Dear colleague,

Your ion fit gives a curve, and the topography code needs individual directions. The six problems below lead from one to the other. They end with your Ar ions, fitted by $n$ = 1000, entering a deep hole.

These conventions hold throughout. A plane has unit normal $\boldsymbol\nu$, pointing to the side the particles move towards. The polar angle $\theta\in[0,\pi/2)$ lies between the direction of travel and $\boldsymbol\nu$, and $\varphi$ is the azimuth about $\boldsymbol\nu$. Flux means particles per unit time and per unit area of this plane. Its density per unit solid angle is $g(\theta)=C\cos^n\theta$ with $n\ge 0$, independent of $\varphi$.

## Problem 1: From a curve to a probability

The total flux is $\Gamma$. Find $C$ and the joint probability density of $\mu=\cos\theta$ and $\varphi$.

**Solution.** The element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\varphi$, so

$$\Gamma=C\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos^n\theta\,\sin\theta\,d\theta=\frac{2\pi C}{n+1},\qquad C=\frac{(n+1)\,\Gamma}{2\pi}.$$

Because $|d\mu|=\sin\theta\,d\theta$, the solid angle is also $d\mu\,d\varphi$ once $\mu$ is taken as increasing. Division of $g$ by $\Gamma$ gives

$$p(\mu,\varphi)=\left[(n+1)\mu^n\right]\left[\frac{1}{2\pi}\right],\qquad 0<\mu<1,\quad 0\le\varphi<2\pi.$$

The density is a product of two normalised factors. The cosine and the azimuth are therefore independent, and the azimuth is uniform.

In terms of the angle, the density is $(n+1)\cos^n\theta\,\sin\theta$. The factor $\sin\theta$ comes from the solid angle, and Problem 6 shows what its omission costs.

## Problem 2: Inverting the distribution

You have two independent random numbers $u$ and $w$, each uniform on $(0,1)$. Turn them into $\mu$ and $\varphi$.

**Solution.** The cumulative distribution of the cosine is

$$P(\cos\theta\le\mu)=\int_0^\mu (n+1)s^n\,ds=\mu^{n+1}.$$

It rises strictly from 0 to 1, so it has an inverse. Set

$$\boxed{\cos\theta=u^{1/(n+1)},\qquad \varphi=2\pi w.}$$

To verify the first formula, note that $u^{1/(n+1)}\le\mu$ means the same as $u\le\mu^{n+1}$. For a uniform $u$ this event has probability $\mu^{n+1}$, as required. The second formula gives the uniform azimuth, and the independence of $u$ and $w$ carries over to $\mu$ and $\varphi$.

The larger $u$ is, the closer the direction lies to the normal.

## Problem 3: A direction in space, and a check for the code

Surface elements in a feature point in all directions. Build the direction vector for any $\boldsymbol\nu$, and find averages that would reveal a wrong exponent in the code.

**Solution.** Choose the Cartesian unit vector $\mathbf e$ along which $\boldsymbol\nu$ has its smallest component in magnitude. Then form

$$\mathbf t_1=\frac{\mathbf e\times\boldsymbol\nu}{|\mathbf e\times\boldsymbol\nu|},\qquad \mathbf t_2=\boldsymbol\nu\times\mathbf t_1.$$

The squares of the three components of $\boldsymbol\nu$ add up to 1, so the smallest square is at most $1/3$. Hence $|\mathbf e\times\boldsymbol\nu|^2\ge 2/3$, and the division is safe. The three vectors $\mathbf t_1,\mathbf t_2,\boldsymbol\nu$ are orthonormal, and the direction is

$$\mathbf d=\sqrt{1-\mu^2}\,(\cos\varphi\,\mathbf t_1+\sin\varphi\,\mathbf t_2)+\mu\,\boldsymbol\nu .$$

For the check, the moments of the cosine follow from the sampling formula:

$$\langle\mu^k\rangle=\int_0^1u^{k/(n+1)}du=\frac{n+1}{n+k+1}.$$

With $\langle\cos^2\varphi\rangle=1/2$ this gives

$$\langle\mathbf d\cdot\boldsymbol\nu\rangle=\frac{n+1}{n+2},\qquad \langle(\mathbf d\cdot\mathbf t_1)^2\rangle=\frac12\left(1-\frac{n+1}{n+3}\right)=\frac{1}{n+3}.$$

Average these two quantities over many draws. If the code used $1/n$ in place of $1/(n+1)$ as the power of $u$, the second average would tend to $1/(n+2)$.

## Problem 4: Which exponent belongs to which source?

Find $n$ for (a) a gas at rest with an isotropic velocity distribution, (b) Lambertian re-emission, and (c) an ion curve taken with an analyser that is turned to face each direction.

**Solution.** (a) Let the gas have number density $N$ and velocity density $f(v)$, normalised by $\int_0^\infty4\pi v^2f\,dv=1$. Particles with speed $v$ and direction $\theta$ that cross an area $dA$ during $dt$ fill a slanted cylinder of volume $v\cos\theta\,dA\,dt$. Hence

$$g(\theta)=N\cos\theta\int_0^\infty v^3f(v)\,dv=\frac{N\bar v}{4\pi}\cos\theta,$$

where $\bar v$ is the mean speed. The exponent is $n=1$, although the velocities themselves favour no direction. Integration over the hemisphere gives the total flux $N\bar v/4$.

(b) A Lambertian surface emits the same flux per unit solid angle and per unit *projected* area in every direction. One unit of actual area presents the projected area $\cos\theta$, so $g\propto\cos\theta$ and again $n=1$. Both sources are sampled by $\cos\theta=\sqrt u$, with $\boldsymbol\nu$ pointing into the feature for arrivals and out of the surface for re-emission.

(c) An aperture that faces the direction $\theta$ counts particles per area normal to that direction. If this reading varies as $\cos^m\theta$, the flux through the fixed plane carries one more projection factor:

$$g\propto\cos^{m+1}\theta,\qquad n=m+1,\qquad \cos\theta=u^{1/(m+2)}.$$

Below, your exponent refers to the flux through the plane of the wafer, so no such shift is needed.

## Problem 5: The narrow beam

For large $n$, find the limiting distribution of the angle. Relate $n$ to the half-width $\theta_{\rm h}$ at which $g$ has fallen to half its peak.

**Solution.** The logarithm of the sampling formula is

$$-\frac{\ln u}{n+1}=-\ln\cos\theta=\frac{\theta^2}{2}+\frac{\theta^4}{12}+\dots$$

At fixed $u$ the left side tends to zero as $n\to\infty$, so $\theta\to0$ and

$$(n+1)\,\theta^2\to-2\ln u .$$

The scaled angle $r=\sqrt{n+1}\,\theta$ thus has the limiting density $r\,e^{-r^2/2}$. Together with the uniform azimuth,

$$r\,e^{-r^2/2}\,dr\,\frac{d\varphi}{2\pi}=\frac{e^{-(x^2+y^2)/2}}{2\pi}\,dx\,dy,\qquad x=r\cos\varphi,\quad y=r\sin\varphi .$$

In this limit the two tilt components $\theta\cos\varphi$ and $\theta\sin\varphi$ are independent Gaussians, each with standard deviation $1/\sqrt{n+1}$.

The limit formula errs to one side at finite $n$. The derivative of $-\ln\cos\theta$ is $\tan\theta\ge\theta$, hence $-\ln\cos\theta\ge\theta^2/2$. The sampled angle therefore satisfies $\theta\le\sqrt{-2\ln u/(n+1)}$.

The half-width follows from $\cos^n\theta_{\rm h}=1/2$:

$$\theta_{\rm h}=\arccos\left(2^{-1/n}\right),\qquad n=\frac{\ln2}{-\ln\cos\theta_{\rm h}} .$$

The fraction of particles inside this half-width is $1-2^{-(n+1)/n}$, which exceeds one half.

## Problem 6: Your Ar ions in a deep hole

Ar ions arrive with $n$ = 1000 about the vertical. The flux is uniform over the plane of the mouth of a cylindrical hole with radius $a$ = 50 nm and depth $H$ = 2000 nm. The ions fly straight inside the hole.

1. Find the angular widths and the directions for $u$ = 0.1, 0.5 and 0.9.
2. Find the fraction of ions entering at the centre of the mouth that reach the floor without touching the wall.
3. How many draws give this fraction with a relative standard error of 1 %?
4. What results if $\theta$ is drawn with density proportional to $\cos^n\theta$, without the factor $\sin\theta$?

**Solution.** *Part 1.* The half-width is $\theta_{\rm h}$ = 2.13°, and the limiting standard deviation of each tilt component is 1.81°. The table applies $\cos\theta=u^{1/(n+1)}$ to the ions and, for comparison, to an isotropic gas with $n=1$. The last column is the sideways shift $H\tan\theta$ of the ion at floor depth, with the wall ignored.

| $u$ | ion angle (°) | gas angle (°) | ion shift (nm) |
|---|---|---|---|
| 0.1 | 3.88 | 71.6 | 136 |
| 0.5 | 2.13 | 45 | 74.5 |
| 0.9 | 0.831 | 18.4 | 29.0 |

An ion that enters at the centre reaches the floor directly if its shift is below $a$. Of the three ions, the last one does so, and the other two strike the wall. For the first row, the Gaussian limit overstates the angle by 0.038 %.

*Part 2.* The condition $H\tan\theta<a$ defines a cone of half-angle $\theta_{\rm c}=\arctan(a/H)$ = 1.43°. In terms of the random number it reads $u>\cos^{n+1}\theta_{\rm c}$, so the fraction is

$$A=1-\cos^{n+1}\theta_{\rm c}=1-\left(1+\frac{a^2}{H^2}\right)^{-(n+1)/2}.$$

For your ions $A$ = 0.269. The centre of the floor sees the mouth under the same cone. Since the flux is uniform and the flight straight, $A$ is also the direct flux there, relative to the flux on the open plane.

For the isotropic gas the formula reduces to $a^2/(a^2+H^2)$ = 6.25 × 10⁻⁴. At equal open-plane flux, the centre of the floor receives 430 times as much direct flux from the ion source as from the gas.

*Part 3.* Each of $M$ independent draws succeeds with probability $A$, which gives a variance of $A(1-A)$ per draw. The estimated fraction has the relative standard error

$$\varepsilon=\sqrt{\frac{1-A}{A\,M}},\qquad M=\frac{1-A}{A\,\varepsilon^2}.$$

The ions need $M$ = 2.72 × 10⁴ draws. The gas, sampled in the same way, needs 1.60 × 10⁷, because so few of its directions fall inside the cone.

*Part 4.* Without $\sin\theta$ the fraction would become

$$B=\frac{\int_0^{\theta_{\rm c}}\cos^n\theta\,d\theta}{\int_0^{\pi/2}\cos^n\theta\,d\theta},$$

which is 0.571 here. This is more than twice the correct value $A$, so the code would report more than twice the direct ion flux at the centre of the floor. Drawing $\cos\theta=u^{1/(n+1)}$ avoids this error, because the solid angle is already contained in the power $n+1$.

Part 4, the omission of $\sin\theta$, is illustrated by plotting $A$ and $B$ against the depth $H$, with $n$ = 1000 and $a$ = 50 nm held fixed. In a shallow hole both fractions are close to 1 and the error hardly shows. As the hole deepens, $A$ falls sooner than $B$, and at your depth of 2000 nm the two are far apart.

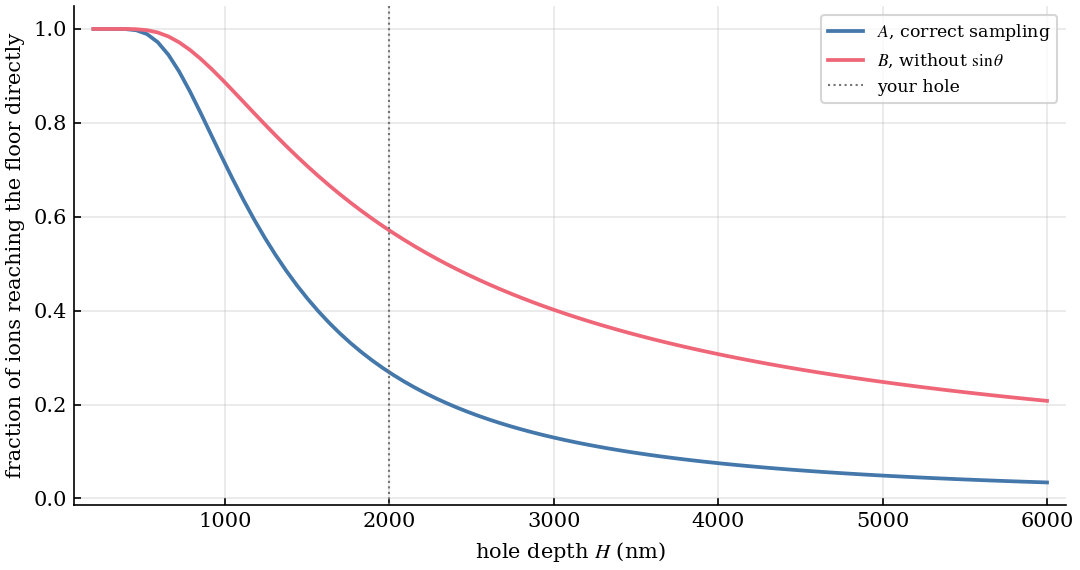

